\section*{Adhesion energy and safe dimple pitch from contact patches}

A silicon strip of thickness $t$ rests on parallel rows of dimples of height $h$ and pitch $p$. Between two rows it can touch the surface below in a flat patch of length $b$. Measured patch lengths give the adhesion energy $W$ per unit area and the largest pitch at which no patch can persist.

\subsection*{Model}

The premises are these:
\begin{itemize}
\item The dimples and the surface are rigid, and slopes are small. The strip is thin compared with its spans, flat when unloaded, and free of axial force and external load.
\item Adhesion acts in the patch alone. Closing a unit area of contact releases $W$, and opening it costs $W$. The dimple contacts are the same with and without patches.
\item All spans of a strip are in the same state. Mirror symmetry then makes the slope zero at each row.
\item The strip is wide compared with $p$, so its strain across the width is zero.
\end{itemize}

Let the strip run along $[100]$ with surface normal $[001]$. Zero transverse strain and zero normal stress give $\sigma_x=C_{11}\varepsilon_x+C_{12}\varepsilon_z$ and $0=C_{12}\varepsilon_x+C_{11}\varepsilon_z$. The modulus for bending is therefore
\begin{equation}
E'=\frac{\sigma_x}{\varepsilon_x}=C_{11}-\frac{C_{12}^2}{C_{11}} .
\end{equation}

Between the patch edge at $x=0$ and a dimple row at $x=\ell$, the unloaded strip obeys $w''''=0$. With $w(0)=w'(0)=w'(\ell)=0$ and $w(\ell)=h$,
\begin{equation}
w=h\left(\frac{3x^2}{\ell^2}-\frac{2x^3}{\ell^3}\right),\qquad
\frac{E't^3}{24}\int_0^\ell (w'')^2\,dx=\frac{E't^3h^2}{2\ell^3}
\end{equation}
is the shape and its bending energy per unit width. A span has two such segments and a patch of length $p-2\ell$. Relative to the flat strip on its dimples, its energy per unit width is
\begin{equation}
U(\ell)=\frac{E't^3h^2}{\ell^3}-W(p-2\ell),\qquad 0<\ell\le \frac p2 .
\end{equation}
Setting $dU/d\ell=-3E't^3h^2/\ell^4+2W$ to zero gives
\begin{equation}
s=\left(\frac{3E't^3h^2}{2W}\right)^{1/4},\qquad b=p-2s .
\end{equation}
This is a minimum, since $d^2U/d\ell^2=12E't^3h^2/\ell^5>0$.

If $p\le 2s$, $U$ falls as $\ell$ grows up to $p/2$, so the patch shrinks to a line. Raising that line by $z$ changes the bending energy to $E't^3(h-z)^2/(p/2)^3$, which falls to zero at $z=h$: the strip releases. The largest pitch that prevents sticking is thus $2s$.

Substituting $E't^3h^2=2Ws^4/3$ gives the energy at the minimum:
\begin{equation}
U(s)=W\left(\frac{8s}{3}-p\right).
\end{equation}
For $2s<p<8s/3$ the patch is metastable. For $p>8s/3$ it has lower energy than the flat strip.

\subsection*{Problem}

Four strips with $t=$ 10 µm and $h=$ 200 nm were pressed down and let go. The following patch lengths are made up for this exercise and rounded to whole micrometres.

\begin{center}
\begin{tabular}{lcccc}
Pitch $p_i$ (µm) & 360 & 420 & 480 & 540\\
Patch length $b_i$ (µm) & 61 & 118 & 183 & 239
\end{tabular}
\end{center}

The standard errors are $\sigma_b=$ 2 µm for each patch length, $\sigma_t=$ 0.1 µm and $\sigma_h=$ 4 nm. All errors are independent; $t$ and $h$ are common to the four strips. The pitches and elastic constants are taken as exact. Find $s$, $W$ and the two pitch limits, with their errors.

\subsection*{Solution}

Minimising $\sum_i(b_i-p_i+2s)^2$ over $s$ for $N=4$ readings gives
\begin{equation}
s=\frac{1}{2N}\sum_{i=1}^{N}(p_i-b_i),\qquad
\sigma_s=\frac{\sigma_b}{2\sqrt N}.
\end{equation}
The result is $s=$ 149.9 µm with error 0.5 µm.

The sum of squared residuals divided by $\sigma_b^2$ is 3.7. For normal errors its expectation is $N-1=3$ and its standard deviation is $\sqrt6$, so the data agree with a common $s$ within one standard deviation.

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $E'=$ 141 GPa. Inverting the formula for $s$,
\begin{equation}
W=\frac{3E't^3h^2}{2s^4},
\end{equation}
yields $W=$ 0.0168 J/m$^2$. To first order,
\begin{equation}
\frac{\delta W}{W}=3\frac{\delta t}{t}+2\frac{\delta h}{h}-4\frac{\delta s}{s},
\end{equation}
and independence of the errors gives
\begin{equation}
\left(\frac{\sigma_W}{W}\right)^2=
\left(\frac{3\sigma_t}{t}\right)^2+\left(\frac{2\sigma_h}{h}\right)^2+\left(\frac{4\sigma_s}{s}\right)^2 .
\end{equation}
The three terms in brackets are 3.0\%, 4.0\% and 1.3\%. Together they make 5.2\%, or $\sigma_W=$ 0.0009 J/m$^2$. The dimple height contributes most.

The pitch limits follow from $s$ without $E'$, $t$ or $h$:

\begin{center}
\begin{tabular}{lcc}
Limit & Value (µm) & Error (µm)\\
No patch persists up to $2s$ & 299.8 & 1.0\\
Patch has lower energy above $8s/3$ & 399.7 & 1.3
\end{tabular}
\end{center}

The patch at the smallest pitch is therefore metastable, while the other three have lower energy than the flat strip.

Where do the four strips lie relative to the two pitch limits? The plot shows the readings and the model patch length against pitch for $t=$ 10 µm and $h=$ 200 nm, with $s=$ 149.9 µm from the fit and $b=0$ where no patch persists. The readings follow the line $b=p-2s$, which rises from zero at $p=2s$, and only the one at the smallest pitch falls between the two limits.

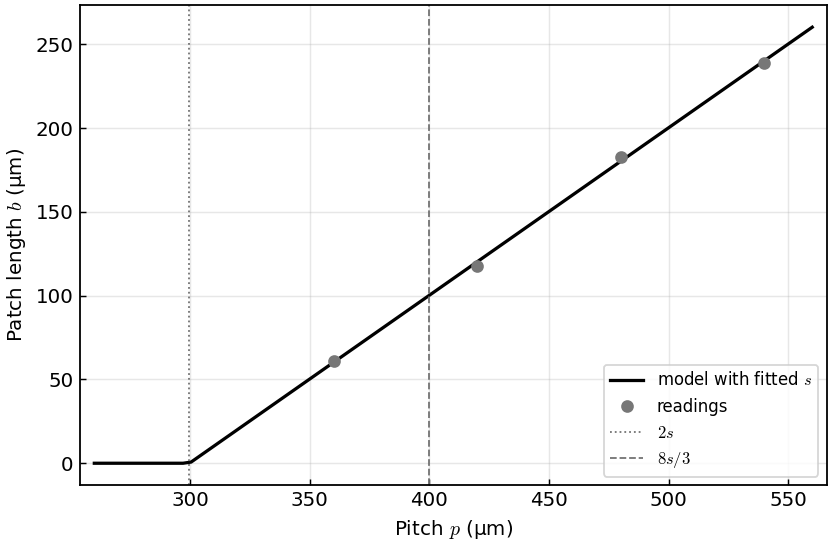

\subsection*{Using the result in a layout}

Suppose the pitch must stay at $p_1=$ 360 µm, with $t$ and $W$ unchanged. Since $s\propto h^{1/2}$, the condition $p_1\le 2s$ requires a dimple height of at least
\begin{equation}
h_1=h\left(\frac{p_1}{2s}\right)^2,\qquad
\left(\frac{\sigma_{h_1}}{h_1}\right)^2=\left(\frac{\sigma_h}{h}\right)^2+\left(\frac{2\sigma_s}{s}\right)^2 .
\end{equation}
This gives $h_1=$ 288 nm with error 6 nm. The thickness error drops out because the new strip has the same thickness as the measured ones.